Student: A flat-band voltage is a single number. How can it tell a dipole at an oxide-oxide interface from a fixed charge at the same place?

Lecturer: Through its dependence on thickness. Take a planar stack: silicon, SiO₂ of thickness t₁, a high-k oxide of thickness t₂, and a metal gate. The permittivities are absolute, εᵢ = κᵢε₀. A charge per area Q₁ lies at Si/SiO₂, counting all charge there at flat band, and Q₂ lies at SiO₂/high-k. The dipole is a potential step D at the second interface, positive when the potential rises toward the gate. Let φ_ms be the gate's effective work function minus the silicon's, and q > 0 the elementary charge. We assume laterally uniform layers, no bulk charge, and values of Q₁, Q₂, D, φ_ms, ε₁ and ε₂ independent of thickness.

At flat band the field in the silicon vanishes. With fields counted positive toward the gate, Gauss's law gives Q₁/ε₁ in the SiO₂ and (Q₁ + Q₂)/ε₂ in the high-k oxide. The gate voltage is φ_ms/q plus the potential change across the oxides:

V_FB = φ_ms/q + D − Q₁(t₁/ε₁ + t₂/ε₂) − Q₂t₂/ε₂.   (1)

This is a plane over t₁ and t₂. Its slopes along t₁ and t₂, and its intercept at t₁ = t₂ = 0, are

a₁ = −Q₁/ε₁,   a₂ = −(Q₁ + Q₂)/ε₂,   V₀ = φ_ms/q + D.   (2)

Student: But a dipole is made of charges too. Why doesn't it tilt the plane?

Lecturer: Place a sheet +P, and a sheet −P a distance d nearer the gate, in a medium of permittivity ε. The pair adds a field P/ε between the sheets and none outside, so D = −Pd/ε whatever the oxide thicknesses. A net charge adds a field all the way to the gate.

Student: Then which dominates? I can't compare volts with charge per area.

Lecturer: The shift ΔV = V_FB − φ_ms/q depends on seven quantities, built from three dimensions: voltage, length and charge per area. For D ≠ 0, ΔV/D therefore depends on four dimensionless groups. Choose t₂/t₁, ε₂/ε₁ and

u = Q₁t₁/(ε₁D),   w = (Q₁ + Q₂)t₂/(ε₂D).

Equation (1) removes the first two:

ΔV/D = 1 − u − w.   (3)

For |u|, |w| ≪ 1 the dipole dominates, with relative correction −u − w. When |u| is large compared with both 1 and |w|, factor out the first charge term:

ΔV = −(Q₁t₁/ε₁)[1 − (1 − w)/u].

When |w| dominates instead,

ΔV = −[(Q₁ + Q₂)t₂/ε₂][1 − (1 − u)/w].

The relative corrections fall as 1/t₁ and 1/t₂. Each charge term matches the dipole in size at |u| = 1 or |w| = 1, that is, at the thicknesses

L₁ = ε₁|D/Q₁|,   L₂ = ε₂|D/(Q₁ + Q₂)|.

A weak dipole shrinks both lengths. As Q₂ approaches −Q₁, L₂ diverges, because the field in the high-k oxide vanishes.

Student: Are those lengths anywhere near a gate stack's thickness?

Lecturer: For a model of Y₂O₃ on SiO₂ with a negative interface charge, assume κ₁ = 3.9, κ₂ = 15, Q₁/q = 5 × 10¹¹ cm⁻², Q₂/q = -3 × 10¹² cm⁻², D = −0.3 V and φ_ms/q = 0.1 V. All results below belong to this model. It gives L₁ = 12.9 nm and L₂ = 9.95 nm.

Student: Why not lump both charges into one effective charge?

Lecturer: That charge depends on geometry. With the capacitance per area C given by 1/C = t₁/ε₁ + t₂/ε₂, equation (1) becomes ΔV = D − Q_eff/C, where

Q_eff = Q₁ + Q₂s/(1 + s),   s = ε₁t₂/(ε₂t₁).

For small s, meaning a thin upper layer or a large ε₂, the geometric series gives Q_eff = Q₁ + Q₂(s − s² + …). For large s it gives Q_eff = Q₁ + Q₂(1 − 1/s + …). The crossover is s = 1, where Q₂ counts with half weight; here that means t₂/t₁ = 3.85.

Moreover, Q_eff vanishes at s = −Q₁/(Q₁ + Q₂), which in our model is t₂/t₁ = 0.769. Stacks scaled at that ratio all have V_FB = V₀, although both interfaces are charged.

Student: Then I'll vary t₁ alone, plot against equivalent oxide thickness, and read the dipole from the intercept.

Lecturer: With the equivalent thickness T = t₁ + ε₁t₂/ε₂, equation (1) reads

V_FB = φ_ms/q + (D − Q₂t₂/ε₂) − Q₁T/ε₁.

Your slope yields Q₁, but your intercept at T = 0 contains the apparent dipole

D_app = D − Q₂t₂/ε₂ = D(1 − t₂/t*),   t* = ε₂D/Q₂.   (4)

For t₂ ≪ |t*| its relative error is −t₂/t*. For t₂ ≫ |t*| it is the charge term −Q₂t₂/ε₂ times 1 − t*/t₂. Since D and Q₂ are both negative here, t* is positive, 8.29 nm, and D_app changes sign there. You would report −155 mV at t₂ = 4 nm and +134 mV at t₂ = 12 nm for the same interface.

Student: So I need both thicknesses. Show me the separation.

Lecturer: Take four stacks with tᵢ = mᵢ ± hᵢ, where mᵢ is the midpoint and hᵢ the half-range. Equation (1) gives

t₁ = 2 nm, t₂ = 4 nm: V_FB = -125.8 mV
t₁ = 6 nm, t₂ = 4 nm: V_FB = -218.6 mV
t₁ = 2 nm, t₂ = 12 nm: V_FB = 115.5 mV
t₁ = 6 nm, t₂ = 12 nm: V_FB = 22.7 mV

Each slope is the average over the thick pair minus that over the thin pair, divided by 2hᵢ: a₁ = −23.2 mV/nm and a₂ = 30.2 mV/nm. By (2), Q₁ = −ε₁a₁ and Q₂ = ε₁a₁ − ε₂a₂, which return the assumed charges. With V_m the mean of the four voltages,

V₀ = V_m − a₁m₁ − a₂m₂ = −200 mV.

Student: That is a double extrapolation. Won't noise ruin it?

Lecturer: Let the thicknesses be known and the voltages have independent errors of standard deviation σ. The mean and the two slopes are orthogonal combinations of the readings, so they are uncorrelated, with variances σ²/4 and σ²/(4hᵢ²). The intercept's standard deviation is then

σ₀ = (σ/2)√(1 + r₁² + r₂²),   rᵢ = mᵢ/hᵢ > 1.   (5)

For wide ranges, rᵢ = 1 + δᵢ with small δᵢ, expansion gives σ₀ ≈ (√3/2)σ[1 + (δ₁ + δ₂)/3]. For a narrow t₂ range it gives σ₀ ≈ (σr₂/2)[1 + (1 + r₁²)/(2r₂²)], which grows as 1/h₂. The crossover is at r₂ = √(1 + r₁²), and exchanging the indexes covers a narrow t₁ range. With an assumed σ = 5 mV, our four stacks give σ₀ = 7.5 mV.

Student: You also assumed that Q₂ is a sheet. Suppose it spreads into the upper oxide.

Lecturer: Replace it by a density ρ(y) = (Q₂/λ)exp(−y/λ), with y measured from the oxide-oxide interface and the profile cut off at the gate. Each slice contributes −ρ(y)(t₂ − y)dy/ε₂. Integrating from 0 to t₂ replaces the last term of (1) by

V_ρ = −(Q₂λ/ε₂)(z − 1 + exp(−z)),   z = t₂/λ.   (6)

For z ≪ 1, expanding the exponential gives V_ρ ≈ −[Q₂t₂²/(2ε₂λ)](1 − z/3), so the plot starts as a parabola. The slope of V_ρ is −(Q₂/ε₂)(1 − exp(−z)), which reaches half its final value at t₂ = λ ln 2. For z ≫ 1,

V_ρ ≈ −Q₂t₂/ε₂ + Q₂λ/ε₂,

with remainder −(Q₂λ/ε₂)exp(−z). Thick films thus give the right charge, but their intercept moves by Q₂λ/ε₂, a fraction λ/t* of D. This false dipole matches D in size at λ = |t*|. An assumed λ = 0.5 nm gives −18.1 mV, or 6.0% of D, which is larger in magnitude than σ₀.

How far from the true dipole would you land by varying t₁ alone? The plot shows the apparent dipole against t₂ for our model with D = −0.3 V, both for a sheet, equation (4), and for the same charge spread over λ = 0.5 nm, where it is D + V_ρ. Both curves start at D, but the sheet's line rises at once and crosses zero at t* = 8.29 nm, while the other starts flat and then runs parallel to it, 18.1 mV lower: the offset that an extrapolation from thick films mistakes for part of the dipole.

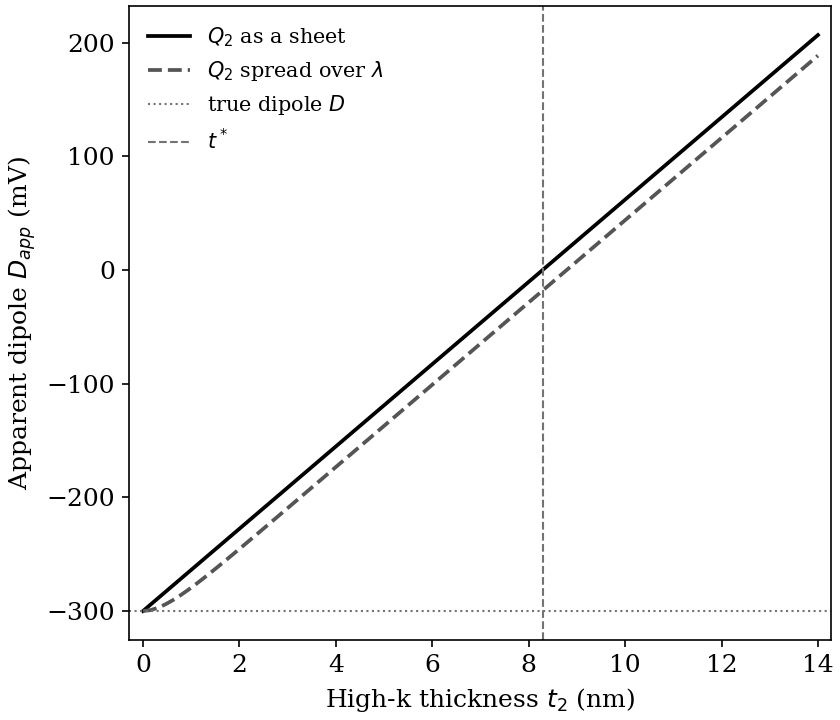

Student: Even with a true sheet, I have V₀ and still no D.

Lecturer: Correct. Adding a constant to φ_ms/q and subtracting it from D leaves (1) unchanged at every thickness, so the bilayer series cannot separate them. Add a reference series with the same silicon and gate metal on SiO₂ alone. If the gate has the same effective work function on both oxides, the reference intercept is φ_ms/q, and the difference of the intercepts is D, here −300 mV. If the work function on the high-k oxide is higher by δφ, that difference is D + δφ/q.